\section*{Series resistance and the maximum gain of an avalanche photodiode}

A resistor in series with an avalanche photodiode limits the gain, because the multiplied current lowers the voltage left across the junction. \textbf{The first calculation on this page is wrong}: it leaves the multiplied dark current out of that voltage drop. We find the faulty line, mend it and work out the size of the error.

\subsection*{Model and conventions}

A silicon diode is reverse biased by a source of voltage $V$ through a bias resistor $R = 100$~k$\Omega$, taken to be the whole series resistance. Voltages and currents are magnitudes, and currents are steady mean values. With a total current $I$, the junction voltage is $V-IR$. We take Miller's law for the multiplication factor,
\begin{equation}
M=\frac{1}{1-\left[(V-IR)/V_B\right]^{n}}, \qquad I=MI_p ,
\label{eq:miller}
\end{equation}
for $0\le V-IR<V_B$. The breakdown voltage $V_B$ and the exponent $n\ge 1$ are constants, and $I_p$ is the primary current, meaning the current before multiplication.

Light supplies a primary current $I_{ph}$, and thermal generation supplies a primary dark current $I_d$. We assume that both are independent of bias, that both are multiplied by the same $M$, and that no current bypasses the multiplying region.

Eliminating $M$ from Eq.~\eqref{eq:miller} gives
\begin{equation}
I\left[1-\left(\frac{V-IR}{V_B}\right)^{n}\right]=I_p .
\label{eq:balance}
\end{equation}
The left side rises with $I$ and falls with $V$. At fixed $V$, therefore, a larger primary current gives a larger total current. At fixed $I_p$, both $I$ and $M=I/I_p$ rise with $V$, so the largest gain in the range $V\le V_B$ is reached at $V=V_B$. This is what we call the maximum gain, and we set $V=V_B$ from here on.

For the numbers we assume $V_B=100$~V, $n=3$ and $I_d=1$~nA. The steady light gives $I_{ph}=0.1$~nA. All numerical results belong to this model diode.

\subsection*{The wrong attempt}

\textbf{Wrong; do not reuse.} The argument runs: ``We want the gain of the photocurrent. The dark current is an offset that will be subtracted later, so the primary current is the photocurrent.'' It starts from
\begin{equation}
I=MI_{ph}. \qquad \text{(wrong)}
\tag{W1}\label{eq:w1}
\end{equation}
For $IR\ll V_B$, the gain law is expanded to first order in the voltage drop:
\begin{equation}
\frac{1}{M}=1-\left(1-\frac{IR}{V_B}\right)^{n}\simeq\frac{nIR}{V_B}.
\tag{W2}\label{eq:w2}
\end{equation}
Inserting Eq.~\eqref{eq:w1} gives $1/M=nMI_{ph}R/V_B$, and so
\begin{equation}
M_w=\sqrt{\frac{V_B}{nI_{ph}R}}. \qquad \text{(wrong)}
\tag{W3}\label{eq:w3}
\end{equation}
The attempt reports a gain of 1826 and a current $I_w=M_wI_{ph}$ of 183~nA. The drop across the resistor is 18.3~mV, far below $V_B$, so checking the condition $IR\ll V_B$ does not expose the mistake.

\subsection*{The symptom}

Cover the diode. The primary current is now $I_d$, and a numerical solution of Eq.~\eqref{eq:balance} gives a total current of 578~nA. Light adds primary current and must raise this value. The attempt instead has the illuminated diode drawing 183~nA, \emph{less than it draws in the dark}. Dimming the light makes the contradiction worse: as $I_{ph}\to0$, $I_w$ tends to zero and $M_w$ grows without bound.

Putting the dark current back afterwards does not rescue the answer. If the gain were $M_w$, the total current would be $M_w(I_{ph}+I_d)$, or 2008~nA, and the resistor would drop 201~mV. With that drop, Eq.~\eqref{eq:miller} returns a gain of 166 in place of the 1826 that went in. A solution has to reproduce itself under this substitution.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:w1}. The expansion \eqref{eq:w2} is valid, and the algebra leading to Eq.~\eqref{eq:w3} is correct. But the $I$ in the gain law is the whole current through the resistor, which includes the multiplied dark current $MI_d$. Subtracting a dark reading from the data does not restore the junction voltage that this current has removed. The line should read
\begin{equation}
I=MI_p, \qquad I_p=I_{ph}+I_d .
\label{eq:primary}
\end{equation}

\subsection*{The mended derivation}

Let $x=IR/V_B$ be the fraction of the bias lost in the resistor. At $V=V_B$, Eq.~\eqref{eq:balance} multiplied by $R/V_B$ becomes
\begin{equation}
x\left[1-(1-x)^n\right]=nx_0^2, \qquad x_0\equiv\sqrt{\frac{I_pR}{nV_B}} .
\label{eq:scaled}
\end{equation}
For small $x$ the left side is $nx^2\left[1-\tfrac12(n-1)x+O(x^2)\right]$. Taking the square root and solving order by order gives
\begin{equation}
x=x_0\left[1+\frac{n-1}{4}\,x_0+O(x_0^2)\right].
\label{eq:series}
\end{equation}
Since $M=I/I_p=xV_B/(I_pR)$, the leading term yields the maximum gain for $IR\ll V_B$:
\begin{equation}
\boxed{M\simeq\sqrt{\frac{V_B}{nI_pR}}=\sqrt{\frac{V_B}{n\,(I_{ph}+I_d)\,R}}}
\label{eq:gain}
\end{equation}
Its first relative correction is $(n-1)x_0/4$. The formulas below are written to leading order.

Both parts of the symptom are gone. The total current $I=\sqrt{V_B(I_{ph}+I_d)/(nR)}$ rises from its dark value when light is added. As the light fades, the gain approaches the finite ceiling
\begin{equation}
M_d=\sqrt{\frac{V_B}{nI_dR}},
\label{eq:ceiling}
\end{equation}
which is 577 for the model diode.

The dark contribution is also not a fixed offset, because light lowers the gain that acts on it. The signal, defined as the steady current in the light minus the steady current in the dark, is
\begin{equation}
\Delta I=M(I_{ph}+I_d)-M_dI_d=MI_{ph}-(M_d-M)I_d .
\label{eq:signal}
\end{equation}
Inserting Eqs.~\eqref{eq:gain} and \eqref{eq:ceiling} gives the signal per unit of primary photocurrent,
\begin{equation}
G\equiv\frac{\Delta I}{I_{ph}}=\frac{\sqrt{V_B/(nR)}}{\sqrt{I_{ph}+I_d}+\sqrt{I_d}} .
\label{eq:G}
\end{equation}
For $I_{ph}\ll I_d$, $G$ tends to $M_d/2$. In weak light, a light-minus-dark measurement at $V=V_B$ thus gives half the multiplication factor.

\subsection*{The size of the error}

The attempt counts all of $I_w$ as signal, so it predicts $M_w$ for both $M$ and $G$. Dividing Eq.~\eqref{eq:w3} by Eqs.~\eqref{eq:gain} and \eqref{eq:G} gives
\begin{equation}
\frac{M_w}{M}=\sqrt{1+\frac{I_d}{I_{ph}}}, \qquad
\frac{M_w}{G}=\sqrt{1+\frac{I_d}{I_{ph}}}+\sqrt{\frac{I_d}{I_{ph}}} .
\label{eq:error}
\end{equation}
Both ratios exceed one, and $V_B$, $n$ and $R$ cancel from them. Changing the bias resistor therefore leaves the error factors unchanged as long as $IR\ll V_B$.

The gain at $V=V_B$ is plotted against $I_{ph}$ as the wrong $M_w$, the mended $M$ and the light-minus-dark $G$, all to leading order, for $V_B=100$~V, $n=3$, $R=100$~k$\Omega$ and $I_d=1$~nA. As the light fades below $I_{ph}=I_d$, $M$ levels off at $M_d$ and $G$ at $M_d/2$, while $M_w$ keeps growing as $I_{ph}^{-1/2}$. The three curves draw together only for $I_{ph}\gg I_d$, and $G$ approaches $M_w$ more slowly than $M$ does.

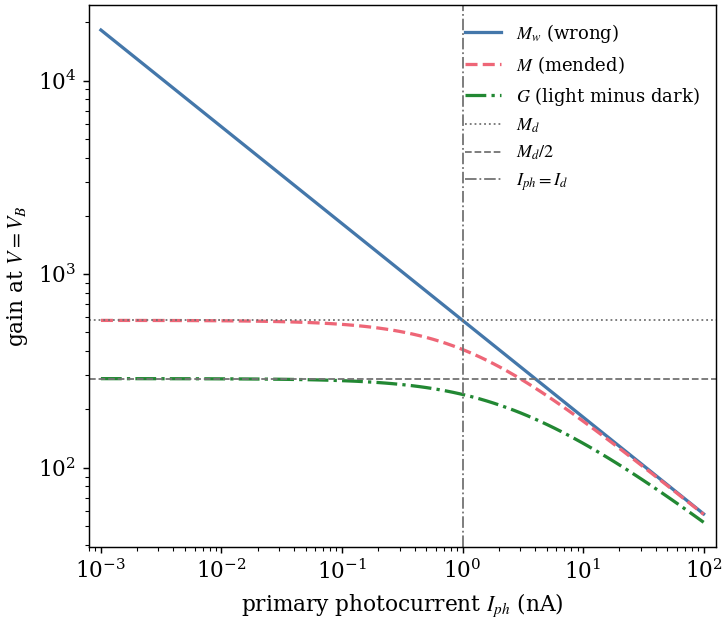

At $I_{ph}=0.1$~nA the mended gain is 550, so the wrong value of 1826 is too large by a factor of 3.32. The total current is 606~nA, and the resistor drops 60.6~mV. The multiplied photocurrent is 55.0~nA, but the multiplied dark current falls by 26.9~nA, leaving a signal of 28.2~nA. The attempt overstates this signal by a factor of 6.48. The table follows the same diode through a range of light levels.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$I_{ph}$ (nA) & $M_w$ (wrong) & $M$ & $G$ & $M_w/M$ & $M_w/G$ \\
\hline
0.01 & 5774 & 574 & 288 & 10.05 & 20.05 \\
0.1 & 1826 & 550 & 282 & 3.32 & 6.48 \\
1 & 577 & 408 & 239 & 1.41 & 2.41 \\
10 & 183 & 174 & 134 & 1.05 & 1.37 \\
100 & 57.7 & 57.4 & 52.2 & 1.005 & 1.10 \\
\hline
\end{tabular}
\end{center}

The expansion contributes little to these differences. Solving Eq.~\eqref{eq:scaled} numerically raises the mended gain by 0.030\,\% at $I_{ph}=0.1$~nA and by 0.29\,\% in the last row, in agreement with Eq.~\eqref{eq:series}.

To keep the overestimate below a chosen factor $k>1$, Eq.~\eqref{eq:error} requires
\begin{equation}
I_{ph}>\frac{I_d}{k^2-1} \quad\text{for } M, \qquad
I_{ph}>\frac{4k^2I_d}{(k^2-1)^2} \quad\text{for } G .
\label{eq:threshold}
\end{equation}
For a tolerance of 10\,\% in the model diode, dropping $I_d$ needs a primary photocurrent above 4.76~nA for the multiplication factor and above 110~nA for the light-minus-dark signal. The setting, at 0.1~nA, meets neither condition.